Edge qubits for the square-lattice Hubbard model

Problem

A cuprate plane is modelled by the Hubbard Hamiltonian on an L × L square lattice with open boundaries,

H = −t Σ_⟨jk⟩ Σ_σ (c†_jσ c_kσ + c†_kσ c_jσ) + U Σ_j n_j↑ n_j↓,

where ⟨jk⟩ counts each nearest-neighbour bond once and n = c†c. Take L = 8 and the assumed model parameters t = 0.4 eV and U = 3.2 eV. Treat each spin as a separate layer: a graph with sites as vertices and bonds as edges.

(a) Encode one layer with one qubit per edge. Find the dimension of the code space and bound the Pauli weights. The weight of a Pauli string is the number of qubits on which it acts nontrivially.

(b) For N↑ = N↓ = L²/2, count qubits and stabilisers, and give the weights and coefficients of the terms of H.

(c) For a single plaquette (2 × 2 sites) with N↑ = N↓ = 1, find the ground-state energy.

(d) One layer of that plaquette holds two fermions, the other none. A penalty Δ(1 − S)/2 is added, S being the loop stabiliser of the occupied layer. For which Δ does the lowest two-fermion level lie below all those that violate S = 1?

Solution

(a) Even algebra

Drop the spin index. Let the graph be simple and connected, with V vertices, E edges and degrees d_j. The Majorana operators

γ_j = c_j + c†_j,  γ′_j = −i(c_j − c†_j)

are Hermitian, square to 1 and anticommute with one another. Define vertex and edge operators

B_j = −iγ_jγ′_j = 1 − 2n_j,  A_jk = −iγ_jγ_k = −A_kj.  (1)

A product of factors iA along a path gives γ_jγ_k for its end points, and γ′_j = iγ_jB_j. So A and B generate all even operators. They are Hermitian, square to 1 and obey

A_jk B_j = −B_j A_jk,  A_jk A_jm = −A_jm A_jk for m ≠ k.  (2)

The B commute among themselves, and operators without a common vertex commute. Around a loop j₁, j₂, …, j_l the Majorana operators cancel in pairs:

i^l A_j₁j₂ A_j₂j₃ ⋯ A_j_l j₁ = 1.  (3)

Insert c_j = (γ_j + iγ′_j)/2 in the hopping term and use A_jkB_j = −γ′_jγ_k, A_jkB_k = −γ_jγ′_k:

T_jk = c†_jc_k + c†_kc_j = (i/2)(γ_jγ′_k − γ′_jγ_k) = (i/2) A_jk(B_j − B_k).  (4)

Qubit operators

Put a qubit with Pauli operators X_e, Y_e, Z_e on each edge e. Order the edges at each vertex. Choose orientations s_jk = −s_kj = ±1 and vertex signs η_j = ±1. Set

B̃_j = η_j Π_(e at j) Z_e,
Ã_jk = s_jk X_jk Π_(e before jk at j) Z_e Π_(e before jk at k) Z_e.  (5)

B̃_j has a Z on each edge at j, so it anticommutes with the Ã of those edges. Of two edges meeting at a vertex, the later carries a Z on the earlier, but not conversely, so their Ã anticommute. All other pairs commute. Thus (2) holds.

Relation (3) is imposed as a constraint. For each loop define the stabiliser

S = i^l Ã_j₁j₂ Ã_j₂j₃ ⋯ Ã_j_l j₁.

Reordering such products costs the same signs as for fermions, where the loop product is 1. Hence each S is Hermitian, squares to 1 and commutes with every Ã, B̃ and S. The code space is the subspace with all S = 1.

Dimension

A spanning tree has V − 1 edges. Each of the other E − V + 1 edges closes one loop with the tree, and the stabilisers of these loops generate the rest. Each has X or Y on its own non-tree edge, where the others have neither. Every nonempty product of them is therefore traceless, and

dim = Tr Π (1 + S)/2 = 2^E / 2^(E−V+1) = 2^(V−1).  (6)

Each Z_e occurs twice in Π_j B̃_j, so the parity is fixed: (−1)^N = Π_j η_j. For even N take all η_j = 1. For odd N reverse one of them.

To identify the space, take a joint eigenvector of the B̃_j in it. Each Ã flips the occupations at its two ends. The 2^(V−1) products over subsets of tree edges thus reach every occupation pattern of that parity once, and give an orthonormal basis. The action of any Ã or B̃ on this basis follows from (2) and (3), as it does for the Fock states built in the same way. The code space is therefore unitarily equivalent to one parity sector.

Weights

B̃_j has weight d_j. The operator Ã_jk and both strings in (4) act within the edges at j or k, so their weights are at most d_j + d_k − 1. A stabiliser has weight at most Σ (d_j − 1), summed over the vertices of its loop.

(b) Two layers

Even operators of different layers commute, and the interaction contains vertex operators alone. No edges between the layers are needed:

H̃ = −t Σ_⟨jk⟩ Σ_σ T̃_jkσ + (U/4) Σ_j (1 − B̃_j↑)(1 − B̃_j↓).  (7)

Each layer has V = L² = 64 and E = 2(L² − L) = 112. Its E − V + 1 = (L − 1)² = 49 plaquettes generate all loops. Both layers together need 224 qubits and 98 stabilisers, leaving a code space of126logical qubits. Since N↑ = N↓ = 32 is even, all η_j = 1.

Order the edges at each site by direction: −x, −y, +x, +y. Write Z(j,+x) for Z on the edge leaving j along +x, and omit factors on absent edges. Take s_jk = 1 when k lies along +x or +y from j. With XZ = −iY, (4) and (5) give, for a bond along +x,

T̃_jk = ½ Y_jk [Z(j,+y) − Z(j,−x) Z(j,−y) Z(k,−y) Z(k,+x) Z(k,+y)],

and for a bond along +y,

T̃_jk = ½ Y_jk [Z(k,−x) − Z(j,−x) Z(j,−y) Z(j,+x) Z(k,+x) Z(k,+y)].

Number the corners of a plaquette 1, 2, 3, 4 anticlockwise from the lower left. Multiplying its four edge operators gives

S = −X₁₂ X₂₃ Y₃₄ Y₁₄ Z(2,−y) Z(2,+x),  (8)

of weight at most 6. Apart from the constant UV/4 = 51.2 eV, (7) contains:

• 4E = 448 hopping strings, of bulk weights 2 and 6, with coefficients ±t/2 = ±0.20 eV;
• 128 strings B̃_jσ, one per site and spin, of bulk weight 4, with coefficient −U/4 = −0.80 eV;
• V = 64 strings B̃_j↑B̃_j↓, of bulk weight 8, with coefficient U/4 = 0.80 eV.

No weight exceeds 8, whatever L is.

(c) One plaquette, one fermion per layer

Each layer has four qubits and odd parity, so take η₁ = −1. From (5) and (8),

B̃₁ = −Z₁₂Z₁₄,  B̃₂ = Z₁₂Z₂₃,  B̃₃ = Z₂₃Z₃₄,  B̃₄ = Z₃₄Z₁₄,
Ã₁₂ = X₁₂,  Ã₂₃ = X₂₃Z₁₂Z₃₄,  Ã₄₃ = X₃₄Z₁₄,  Ã₁₄ = X₁₄Z₁₂,
S = −X₁₂X₂₃Y₃₄Y₁₄.

By (a), the code states with N↑ = N↓ = 1 correspond to the 16 states c†_j↑c†_k↓|0⟩. Hops connect them all, each with amplitude −t < 0. By the Perron–Frobenius theorem the ground state is unique with positive amplitudes, hence invariant under the symmetries of the square.

Form normalised uniform sums of the 4 same-site, 8 neighbouring and 4 diagonal configurations. Their diagonal energies are U, 0, 0. Each same-site or diagonal configuration has 4 hops, all to neighbouring configurations. The middle sum therefore couples to each of the others with amplitude −16t/√(4·8) = −2√2 t. The characteristic equation for the energy ε is

(ε − U)(ε² − 8t²) − 8t²ε = ε³ − Uε² − 16t²ε + 8Ut² = 0.

For U/t = 8.0 its lowest root is

ε = −3.208 t = −1.283 eV.

Check: numerical diagonalisation of the qubit Hamiltonian (7) on these 16 code states gives −1.283 eV.

The rise of ε with U levels off: the energy climbs from the free value −4t = −1.60 eV towards −2√2 t = −1.13 eV, where same-site configurations are excluded. The figure shows the lowest root of the cubic and the lowest eigenvalue of the qubit Hamiltonian against U at fixed t = 0.4 eV, with the assumed U = 3.2 eV marked. The two curves coincide over the whole range.

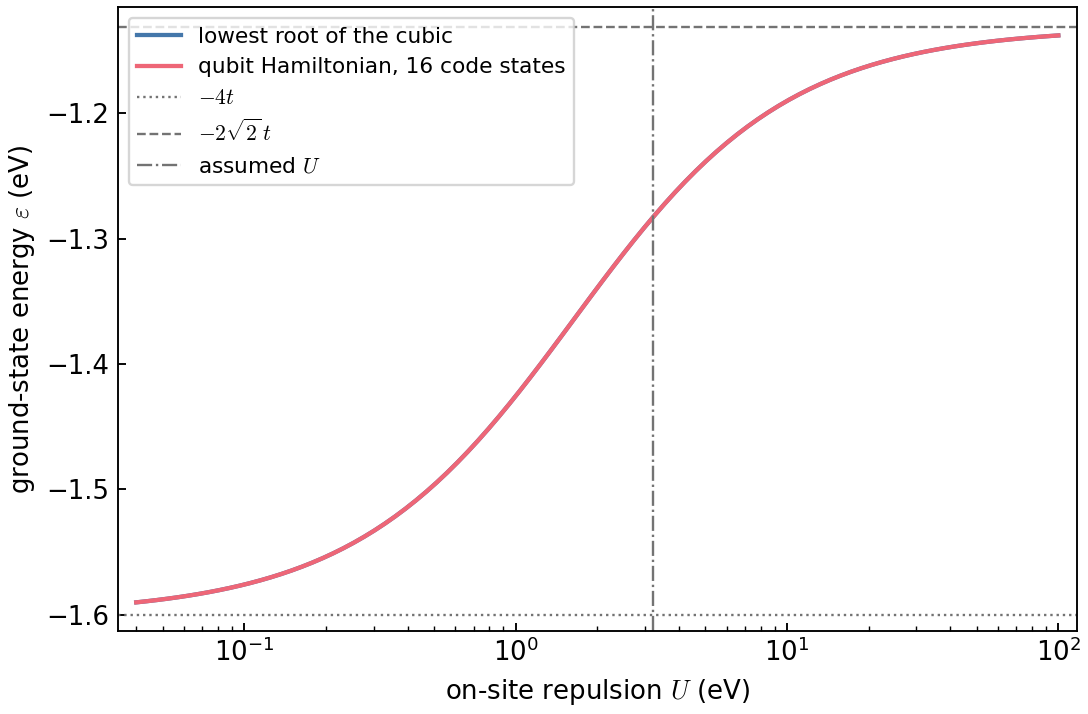

(d) Violated stabiliser

The parity is now even, so all η_j = 1, and the interaction vanishes. Replacing Ã₁₂ by −Ã₁₂ preserves (2) and reverses S. The subspace S = −1 thus encodes the same ring with the sign of the hopping reversed on one bond, which is an antiperiodic boundary condition. The one-particle levels are −2t cos q with exp(4iq) = S. Fill the lowest two:

S = +1: q = 0, ±π/2, π, giving ε₊ = −2t = −0.800 eV.
S = −1: q = ±π/4, ±3π/4, giving ε₋ = −2√2 t = −1.13 eV.

Without a penalty the lowest two-fermion level lies outside the code space. Since S commutes with H̃, the penalty raises the S = −1 levels by Δ and leaves the code levels unchanged. The code level is the lowest for

Δ > ε₊ − ε₋ = 2(√2 − 1)t = 0.331 eV.